# Where channel-resistance lines meet when series resistance depends on gate bias

The channel-resistance method plots the resistance of a transistor family against drawn channel length, one straight line per gate bias. With a constant series resistance, the lines meet at a point whose coordinates are the length correction and the series resistance. This page derives where they meet when the series resistance varies with gate bias. It then works out the displacement for amorphous indium gallium zinc oxide transistors with gate-overlapped contacts, treated as a model family.

## Premises and conventions

- $L_m$ is the channel length drawn on the mask, the gap between source and drain contacts. The physical gap is $L=L_m-\Delta L$, so a positive $\Delta L$ means a gap shorter than drawn.
- The overdrive is $x=V_g-V_T>0$. All transistors share the same threshold voltage $V_T$, width $W$, mobility $\mu$, gate capacitance per area $C_{ox}$ and correction $\Delta L$. None of these depends on $x$.
- $R_m$ is the ratio of drain voltage to drain current in the limit of zero drain voltage. The potential drop along the film then vanishes compared with $x$, and the induced charge is uniform.
- The series resistance $R_{sd}(x)$ is the sum for both contacts. It is independent of $L_m$ and twice differentiable in $x$. A prime denotes $d/dx$, which equals $d/dV_g$ because $V_T$ is constant.

The gate induces a mobile charge $C_{ox}x$ per area, so the sheet conductance is $\mu C_{ox}x$. A channel of length $L$ and width $W$ has resistance $L/(W\mu C_{ox}x)$. With $k=W\mu C_{ox}$, adding the contacts in series gives

$$R_m(L_m,x)=R_{sd}(x)+\frac{L_m-\Delta L}{kx}.\tag{1}$$

At fixed $x$ this is a straight line in $L_m$ with slope $1/(kx)$.

## Intersection of two lines

Take two different overdrives $x_1$ and $x_2$, and write $R_1=R_{sd}(x_1)$ and $R_2=R_{sd}(x_2)$. The slopes differ, so the lines have one intersection. Equating the two resistances gives

$$R_1+\frac{L_m-\Delta L}{kx_1}=R_2+\frac{L_m-\Delta L}{kx_2}.$$

Collecting the length terms on the left gives

$$\frac{L_m-\Delta L}{k}\,\frac{x_2-x_1}{x_1x_2}=R_2-R_1,$$

and therefore

$$L_{12}=\Delta L+k\,x_1x_2\,\frac{R_2-R_1}{x_2-x_1}.\tag{2}$$

Inserting this length into the first line gives the resistance at the intersection:

$$R_{12}=R_1+x_2\,\frac{R_2-R_1}{x_2-x_1}=\frac{x_2R_2-x_1R_1}{x_2-x_1}.\tag{3}$$

If $R_1=R_2$, these reduce to $L_{12}=\Delta L$ and $R_{12}=R_1$, the usual reading of the plot.

## Neighbouring gate biases

Now let $x_1$ and $x_2$ both approach $x$. The difference quotient in (2) tends to $R_{sd}'(x)$. The one in (3) tends to the derivative of the product $xR_{sd}(x)$. The intersection of neighbouring lines is therefore

$$\boxed{L^*=\Delta L+kx^2R_{sd}'(x),\qquad R^*=R_{sd}(x)+xR_{sd}'(x).}\tag{4}$$

Where the series resistance falls with overdrive, $R_{sd}'<0$. The intersection then lies at a shorter length than $\Delta L$ and at a lower resistance than $R_{sd}$.

The two displacements are linked by

$$R^*-R_{sd}=\frac{L^*-\Delta L}{kx}.$$

This says that $(\Delta L,R_{sd})$ and $(L^*,R^*)$ lie on the same line of the plot. The intersection has slid along that line, away from the point sought.

## Does the intersection move with bias?

Differentiating (4) gives

$$\frac{dL^*}{dx}=k\left(x^2R_{sd}''+2xR_{sd}'\right),\qquad
\frac{dR^*}{dx}=xR_{sd}''+2R_{sd}'.\tag{5}$$

Where these derivatives are nonzero, their ratio is $dR^*/dL^*=1/(kx)$. The intersection thus traces a curve that is tangent to each line at its own overdrive: the envelope of the family.

The intersection stays fixed over an interval of overdrive if $x^2R_{sd}'$ is constant there. Call the constant $-A$. Integrating $R_{sd}'=-A/x^2$ gives

$$R_{sd}(x)=R_0+\frac{A}{x}.\tag{6}$$

Inserting (6) into (1) gives

$$R_m=R_0+\frac{L_m-(\Delta L-kA)}{kx}.$$

Every line passes through $(\Delta L-kA,\,R_0)$. A sharp common point therefore does not prove that the series resistance is constant. A part proportional to $1/x$ acts as additional channel length and leaves the point sharp.

## What the lines can determine

The same ambiguity exists for any $R_{sd}(x)$. Choose a length $\delta$ and replace

$$\Delta L\to\Delta L+\delta,\qquad R_{sd}(x)\to R_{sd}(x)+\frac{\delta}{kx}.$$

In (1) the two changes cancel, so $R_m$ is the same at every length and every overdrive. Data of the form (1) cannot fix $\delta$ without a further premise about $R_{sd}$ or an independent value of $\Delta L$.

If $\Delta L$ is known independently, setting $L_m=\Delta L$ in (1) gives

$$R_{sd}(x)=R_m(\Delta L,x).\tag{7}$$

Each line is then read at the known abscissa $\Delta L$, and no intersection is needed.

## Series resistance of gate-overlapped contacts

To evaluate (4), we need a law for $R_{sd}(x)$. Let the gate extend beneath both contacts, and let each contact metal cover the film over a length $L_{ov}$. The further premises are:

- The film beneath the metal has the same $\mu$, $C_{ox}$ and $V_T$ as the channel. Its sheet resistance is therefore $R_{sh}=1/(\mu C_{ox}x)$.
- The path between this sheet and the metal has a specific contact resistance $\rho_c$, in resistance times area, independent of $x$.
- The metal is an equipotential, and the two contacts are identical.

Let $y$ run from the channel-side edge of the contact, $y=0$, to its far end, $y=L_{ov}$. Let $v(y)$ be the sheet potential relative to the metal, and $I(y)$ the sheet current towards increasing $y$. Ohm's law along the sheet and current conservation give

$$\frac{dv}{dy}=-\frac{R_{sh}}{W}I,\qquad \frac{dI}{dy}=-\frac{W}{\rho_c}v.$$

Differentiating the first equation and inserting the second gives

$$\frac{d^2v}{dy^2}=\frac{v}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c}{R_{sh}}}=\sqrt{\rho_c\mu C_{ox}x}.\tag{8}$$

The length $L_T$ is the transfer length. No sheet current leaves the far end, so $I(L_{ov})=0$ and $v'(L_{ov})=0$. With $v(0)=V_0$ the solution is

$$v(y)=V_0\frac{\cosh[(L_{ov}-y)/L_T]}{\cosh(L_{ov}/L_T)}.$$

The current entering the contact equals the total current passing into the metal:

$$I(0)=\frac{W}{\rho_c}\int_0^{L_{ov}}v\,dy=\frac{WL_TV_0}{\rho_c}\tanh u,\qquad u=\frac{L_{ov}}{L_T}.$$

One contact has resistance $V_0/I(0)=\rho_c\coth u/(WL_T)$. Equation (8) gives $\rho_c=L_T^2/(\mu C_{ox}x)$, so two contacts in series have

$$R_{sd}(x)=\frac{2L_T}{kx}\coth u.\tag{9}$$

## Intersection for these contacts

Both $L_T$ and $u$ depend on overdrive. From $L_T\propto\sqrt{x}$ it follows that

$$\frac{d}{dx}\frac{L_T}{x}=-\frac{L_T}{2x^2},\qquad \frac{du}{dx}=-\frac{u}{2x}.$$

The derivative of $\coth u$ with respect to $u$ is $-1/\sinh^2u$. The product rule applied to (9) gives

$$R_{sd}'=-\frac{L_T}{kx^2}\left(\coth u-\frac{u}{\sinh^2u}\right).$$

Inserting this into (4) gives

$$L^*=\Delta L-L_T\left(\coth u-\frac{u}{\sinh^2u}\right),\tag{10}$$

$$R^*=\frac{L_T}{kx}\left(\coth u+\frac{u}{\sinh^2u}\right).\tag{11}$$

The bracket in (10) equals $(\sinh 2u-2u)/(2\sinh^2u)$. It is positive because $\sinh 2u>2u$ for $u>0$. In this contact model, the intersection therefore lies at a shorter length than $\Delta L$ for every overlap.

**Long overlap.** As $u\to\infty$, $\coth u\to1$ and $u/\sinh^2u\to0$. In this limit

$$R_{sd}=\frac{2L_T}{kx},\qquad L^*=\Delta L-L_T,\qquad R^*=\frac{R_{sd}}2.$$

The intersection gives half the series resistance. By (1), the line at this overdrive reaches $R_m=0$ at $L_m=\Delta L-2L_T$. The intersection is thus the midpoint between that zero and the point $(\Delta L,R_{sd})$. Since $L_T\propto\sqrt{x}$, it moves towards shorter lengths as overdrive rises.

**Short overlap.** As $u\to0$, $\sinh 2u-2u\to 4u^3/3$ and $2\sinh^2u\to2u^2$ to leading order. The bracket in (10) tends to $2u/3$, and the one in (11) to $2/u$. With $uL_T=L_{ov}$ and $L_T^2/(kx)=\rho_c/W$, the leading results are

$$L^*=\Delta L-\frac{2L_{ov}}3,\qquad R^*=\frac{2\rho_c}{WL_{ov}}.$$

Neither depends on $x$. To this order the lines share a common point, but its abscissa is not $\Delta L$.

## Using the intersection at another bias

Suppose the intersection found at $x_0$, with coordinates $L_0^*$ and $R_0^*$, is used as a constant length correction and a constant series resistance. The predicted resistance is $R_0^*+(L_m-L_0^*)/(kx)$. Subtracting (1) gives the prediction error

$$E(x)=R_0^*-R_{sd}(x)-\frac{L_0^*-\Delta L}{kx}.\tag{12}$$

The drawn length has cancelled, so every transistor in the family has the same error in ohms. Equation (4) gives $E(x_0)=0$ and $E'(x_0)=0$. Agreement near $x_0$ therefore does not validate the extracted pair.

In the long-overlap limit, inserting the results above into (12) gives

$$E(x)=\frac{R_{sd}(x_0)}2\left(1-\sqrt{\frac{x_0}{x}}\right)^2.$$

This is positive at every overdrive other than $x_0$: the extracted pair then predicts too much resistance on both sides of the extraction bias.

## Numerical illustration

Consider a model family of amorphous indium gallium zinc oxide transistors with gate-overlapped contacts. All device parameters here are assumed:

- width $W$: 50 µm
- mobility $\mu$: 10 cm²/(V s)
- gate insulator thickness $d$: 100 nm
- relative permittivity of the insulator $\varepsilon_r$: 4
- specific contact resistance $\rho_c$: 0.01 Ω cm²
- overlap $L_{ov}$ of each contact: 5 µm
- length correction $\Delta L$: 0.5 µm

The gate capacitance per area is taken as $C_{ox}=\varepsilon_r\varepsilon_0/d$, the parallel-plate value. At an overdrive of 10 V, the sheet resistance is 282 kΩ per square. Equation (8) gives a transfer length of 1.88 µm, so $u$ is 2.66.

The table compares the model's own parameters with the neighbouring-line intersection from (10) and (11). The last row uses (2) and (3) for two separate lines, at overdrives of 9 V and 11 V, with $R_{sd}$ from (9).

| Point on the plot | Length (µm) | Resistance (kΩ) |
|---|---:|---:|
| $(\Delta L,R_{sd})$ at 10 V | 0.5 | 21.5 |
| Neighbouring lines at 10 V | −1.30 | 11.3 |
| Lines at 9 V and 11 V | −1.30 | 11.3 |

Reading the neighbouring-line intersection as $(\Delta L,R_{sd})$ changes the length correction by −1.80 µm and even reverses its sign. The resistance read there is 52.6 % of the model's series resistance.

The displacement of the intersection in (4) appears when the lines (1) are drawn with $R_{sd}$ from (9), here at overdrives of 5 V, 10 V and 20 V with the device parameters listed above, and extended to negative lengths. The lines cross in pairs at negative lengths, close together but not at one common point. At the true $\Delta L$ they are still well apart, each at its own $R_{sd}$.

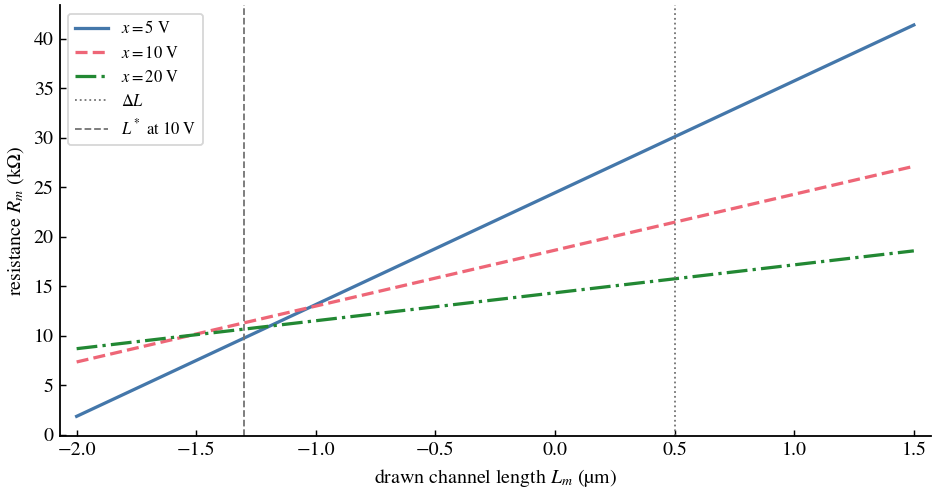

If this pair is kept fixed and used at an overdrive of 20 V, equation (12) gives a prediction error of 0.632 kΩ for every drawn length. The positive sign means that the predicted resistance is too high. Reading the line at the known $\Delta L$, as in (7), recovers the model's $R_{sd}$ at each overdrive.